\section*{Limiting fluoride thickness under growth and volatilisation}

A fluoride layer grows on aluminium nitride by taking up fluorine through its own thickness, and loses material from its outer face by sublimation. Growth slows as the layer thickens; sublimation does not. The balance fixes a limiting thickness and a steady loss of substrate.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The layer is flat, dense and uniform, with thickness $x(t)$. Its area is constant, so every volume change appears as a change of thickness.
\item At the inner interface the reaction is
\begin{equation}
\mathrm{AlN}+3\,\mathrm{F}\longrightarrow \mathrm{AlF_3}+\tfrac12\,\mathrm{N_2}.
\label{eq:reaction}
\end{equation}
The nitrogen escapes without leaving pores or resisting the fluorine flux.
\item Fluorine crosses the layer by Fickian diffusion with constant diffusivity $D$. No other driving force acts. Its concentration at the outer face exceeds that at the inner interface by a constant $\Delta c>0$.
\item The concentration profile is quasi-steady: the inward fluorine flux is the same at every depth, and the change in dissolved fluorine is left out of the balance.
\item $\mathrm{AlF_3}$ molecules leave the outer face at a constant net flux $j>0$ per unit area. No other process removes fluoride.
\item The temperature and the gas above the layer stay constant.
\end{enumerate}

Let $\Omega_f$ be the volume of fluoride per $\mathrm{AlF_3}$ formula unit and $\Omega_s$ the volume of substrate per $\mathrm{AlN}$ formula unit. Each unit contains one aluminium atom, so the fluoride-to-substrate volume ratio is
\begin{equation}
Z=\frac{\Omega_f}{\Omega_s}.
\label{eq:Z}
\end{equation}
The depth $s(t)$ of substrate consumed is counted positive into the substrate, with $s(0)=0$.

\subsection*{2. The rate equation}

For a quasi-steady profile the concentration gradient is uniform. Fick's first law gives the inward fluorine flux
\begin{equation}
J=\frac{D\,\Delta c}{x}.
\label{eq:flux}
\end{equation}
By \eqref{eq:reaction}, three fluorine atoms make one formula unit of fluoride. The layer therefore gains thickness at the rate $\Omega_f J/3$. Sublimation removes thickness at the rate $\Omega_f j$. Define
\begin{equation}
k=\frac{\Omega_f D\,\Delta c}{3},\qquad v=\Omega_f j .
\label{eq:kv}
\end{equation}
Here $k$ has the dimension of length squared per time and $v$ that of velocity. The difference between gain and loss is
\begin{equation}
\frac{dx}{dt}=\frac{k}{x}-v .
\label{eq:ode}
\end{equation}
Note the convention: without sublimation this gives $x^2=2kt$ from zero thickness, so $k$ is half the slope of $x^2$ against time.

\subsection*{3. The limiting thickness and its stability}

Setting the right side of \eqref{eq:ode} to zero gives one stationary thickness,
\begin{equation}
x_L=\frac{k}{v}=\frac{D\,\Delta c}{3j}.
\label{eq:xL}
\end{equation}
The volume $\Omega_f$ cancels, because it multiplies gain and loss alike.

If $x<x_L$, then $k/x>v$ and the layer grows. If $x>x_L$, then $k/x<v$ and it thins. Both motions lead towards $x_L$. For a small deviation $\delta=x-x_L$, linearising \eqref{eq:ode} gives
\begin{equation}
\frac{d\delta}{dt}=-\frac{k}{x_L^2}\,\delta=-\frac{v^2}{k}\,\delta .
\end{equation}
The relaxation time is therefore
\begin{equation}
\tau=\frac{k}{v^2}=\frac{x_L}{v}.
\label{eq:tau}
\end{equation}

\subsection*{4. Growth from zero thickness}

Zero initial thickness means $x\to0^+$ as $t\to0^+$. The rate $k/x$ diverges there, but the time integral converges. For $0<x<x_L$, separate the variables in \eqref{eq:ode}:
\begin{equation}
t=\int_0^x\frac{x'\,dx'}{k-vx'} .
\label{eq:integral}
\end{equation}
The integrand is split by writing $x'=-(k-vx')/v+k/v$:
\begin{equation}
\frac{x'}{k-vx'}=-\frac1v+\frac{k}{v}\,\frac{1}{k-vx'} .
\end{equation}
The last fraction integrates to $-(1/v)\ln(k-vx')$. Inserting the limits gives
\begin{equation}
\boxed{\,t=-\frac{x}{v}-\frac{k}{v^2}\ln\!\left(1-\frac{vx}{k}\right)\,}
\label{eq:time}
\end{equation}
The integrand in \eqref{eq:integral} is positive for $0<x<x_L$, so $t$ increases with $x$. As $x\to x_L^-$ the logarithm tends to $-\infty$ and $t\to\infty$. Every $t>0$ thus belongs to one thickness below $x_L$, and the limit is not reached in finite time.

\subsection*{5. Thickness as an explicit function of time}

Use the scaled variables
\begin{equation}
u=\frac{x}{x_L},\qquad \theta=\frac{t}{\tau}.
\end{equation}
Then \eqref{eq:time} becomes
\begin{equation}
\theta=-u-\ln(1-u).
\label{eq:scaled}
\end{equation}
Put $w=u-1$, which lies between $-1$ and $0$. Equation \eqref{eq:scaled} reads $\ln(-w)+w=-1-\theta$, and exponentiation gives
\begin{equation}
w\,e^{w}=-e^{-1-\theta}.
\end{equation}
The Lambert function $W$ is defined by $We^W=z$. Its principal branch $W_0$ is the one with values between $-1$ and $0$ for $-1/e<z<0$. Hence
\begin{equation}
x(t)=x_L\left[1+W_0\!\left(-e^{-1-t/\tau}\right)\right].
\label{eq:lambert}
\end{equation}

\textbf{Early times.} For $0<u<1$, expanding the logarithm in \eqref{eq:scaled} gives
\begin{equation}
\theta=\frac{u^2}{2}+\frac{u^3}{3}+\frac{u^4}{4}+\cdots .
\end{equation}
The leading term is $x^2=2kt$, independent of $v$. All later terms are positive, so $\theta>u^2/2$ and $x<\sqrt{2kt}$ at every $t>0$. Sublimation keeps the layer below the parabolic curve from the start.

\textbf{Late times.} Exponentiating \eqref{eq:scaled} gives
\begin{equation}
(1-u)\,e^{\theta}=e^{-u}\longrightarrow e^{-1}\qquad(\theta\to\infty).
\end{equation}
The missing thickness therefore approaches $x_L e^{-1-t/\tau}$ in ratio. Its decay time is the $\tau$ found by linearisation.

\subsection*{6. Recession of the substrate}

Each formula unit of fluoride formed consumes one formula unit of nitride. The substrate is lost at the growth rate divided by $Z$, not at the net rate $dx/dt$ divided by $Z$:
\begin{equation}
\frac{ds}{dt}=\frac{1}{Z}\,\frac{k}{x}.
\label{eq:recession}
\end{equation}
By \eqref{eq:ode}, $k/x=dx/dt+v$. Integration from $x=0$ and $s=0$ gives
\begin{equation}
s(t)=\frac{x(t)+vt}{Z}.
\label{eq:loss}
\end{equation}
This is the aluminium balance: the fluoride formed is either still in the layer or has sublimed. Since $x\to x_L$, \eqref{eq:recession} has the limit
\begin{equation}
\boxed{\,\frac{ds}{dt}\longrightarrow\frac{v}{Z}=\Omega_s\,j\,}
\label{eq:steady}
\end{equation}
The steady recession contains neither $D$ nor $\Delta c$. At fixed $j$, faster fluorine transport gives a thicker layer but the same final recession rate. Before the limit is reached, $x<x_L$ and the recession is faster than $v/Z$.

Equation \eqref{eq:scaled} also turns \eqref{eq:loss} into a relation without time:
\begin{equation}
s=\frac{x_L}{Z}(u+\theta)=-\frac{x_L}{Z}\ln(1-u).
\label{eq:slog}
\end{equation}

\subsection*{7. Motion of the outer surface}

Let $h$ be the height of the outer surface above the original substrate surface. The layer stands on an interface at depth $s$, so $h=x-s$. With \eqref{eq:slog},
\begin{equation}
h=x_L\left[u+\frac{\ln(1-u)}{Z}\right].
\end{equation}
Its derivative with respect to $u$ is $x_L\{1-1/[Z(1-u)]\}$. For $Z>1$ this is positive up to $u=1-1/Z$ and negative beyond. Because $u$ increases with time, the surface first rises and then sinks. Its greatest height is
\begin{equation}
h_{\max}=x_L\left(1-\frac{1+\ln Z}{Z}\right).
\label{eq:hmax}
\end{equation}
In the steady limit $dx/dt\to0$, so $dh/dt\to-v/Z$. The outer surface and the inner interface then recede together at the same speed.

\subsection*{8. A layer present at the start}

Suppose seasoning has left a fluoride thickness $x_0>0$, different from $x_L$, with $s$ counted from that moment. Put $u_0=x_0/x_L$. Integration of \eqref{eq:ode} from $x_0$ to $x$ gives
\begin{equation}
\frac{t}{\tau}=u_0-u+\ln\frac{u_0-1}{u-1}.
\end{equation}
The argument of the logarithm is positive, because $x$ stays on the same side of $x_L$ as $x_0$. The layer tends to the same limit from either side. If $x_0=x_L$, the thickness stays constant.

The aluminium balance now reads
\begin{equation}
s(t)=\frac{x(t)-x_0+vt}{Z}.
\end{equation}
Compare this with \eqref{eq:loss} at the same late time. Both thicknesses tend to $x_L$, so the difference in substrate loss tends to $x_0/Z$. The initial layer saves a fixed depth of nitride; it does not change the steady recession rate.

\subsection*{9. The sublimation flux from a vapour pressure}

The illustration needs $j$. Let $p$ be the equilibrium pressure of $\mathrm{AlF_3}$ vapour, taken as an ideal gas of molecules of mass $m$ at the layer temperature $T$. Its number density is $n=p/(k_BT)$. With the Maxwell distribution of the normal velocity $w$, the flux striking the surface is
\begin{equation}
n\int_0^\infty w\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mw^2/(2k_BT)}\,dw
=\frac{p}{\sqrt{2\pi mk_BT}} .
\end{equation}
Let a fraction $\eta$ of the striking molecules condense. At equilibrium, evaporation equals condensation. Assume that the evaporation flux is unchanged when the vapour is removed, and that no evaporated molecule returns. Then
\begin{equation}
j=\frac{\eta\,p}{\sqrt{2\pi mk_BT}} .
\label{eq:hk}
\end{equation}

\subsection*{10. Numerical illustration: a nitride heater at 600 °C}

Take a model aluminium nitride heater, initially free of fluoride, held at 600 °C in a fluorinating gas for 10 h. The absolute temperature is 873.15 K. The atomic masses are 26.98 amu for aluminium and 19.00 amu for fluorine, so $m$ is 83.98 amu.

The remaining parameters are assumed:
\begin{itemize}
\item fluoride volume $\Omega_f$: 0.045 nm$^3$; nitride volume $\Omega_s$: 0.021 nm$^3$;
\item fluorine diffusivity $D$: 1000 nm$^2$/s; concentration difference $\Delta c$: 0.1 nm$^{-3}$;
\item vapour pressure $p$: 0.001 Pa; condensing fraction $\eta$: 0.02.
\end{itemize}

\textbf{Rates.} Equation \eqref{eq:kv} gives a growth constant $k$ of 5400 nm$^2$/h. Equations \eqref{eq:hk} and \eqref{eq:kv} give a sublimation velocity $v$ of 31.5 nm/h. The volume ratio $Z$ is 2.14.

\textbf{Limit.} The limiting thickness $k/v$ is 171 nm, and the relaxation time $k/v^2$ is 5.43 h. By \eqref{eq:time}, the layer reaches a fraction 0.9 of its limit after 7.62 h.

\textbf{Quasi-steady premise.} The diffusion time $x_L^2/D$ divided by $\tau$ equals $k/D=\Omega_f\Delta c/3$. Here this ratio is 0.00150: diffusion across the limiting layer is much faster than the evolution of its thickness.

\textbf{After 10 h.} Equation \eqref{eq:lambert} gives a thickness of 161 nm. Without sublimation, $\sqrt{2kt}$ would be 329 nm. By \eqref{eq:loss}, 222 nm of nitride has been consumed. The outer surface rose to a greatest height of 30.4 nm and now lies 61.4 nm below the original surface.

The layer thickness stays close to the parabolic curve only at first, then falls away from it and levels off at $x_L$, while the curve without sublimation keeps rising. Both thicknesses are plotted against time for growth from zero thickness at 600 °C, with $k$ fixed at 5400 nm$^2$/h and, for the layer that sublimes, $v$ at 31.5 nm/h.

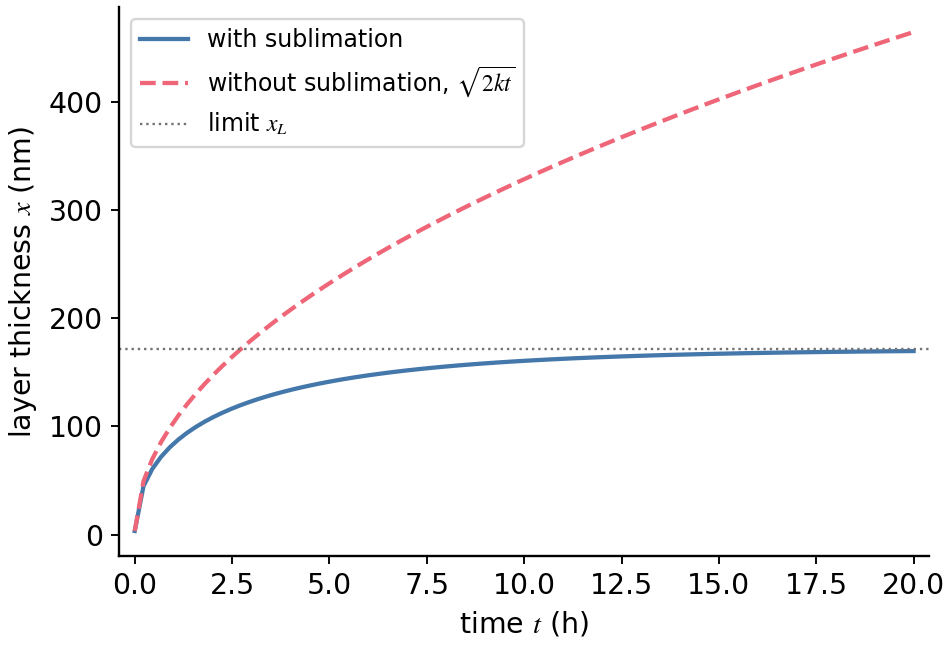

\textbf{Steady state.} The model heater recedes at $v/Z$, which is 14.7 nm/h, while its fluoride layer keeps the limiting thickness of 171 nm.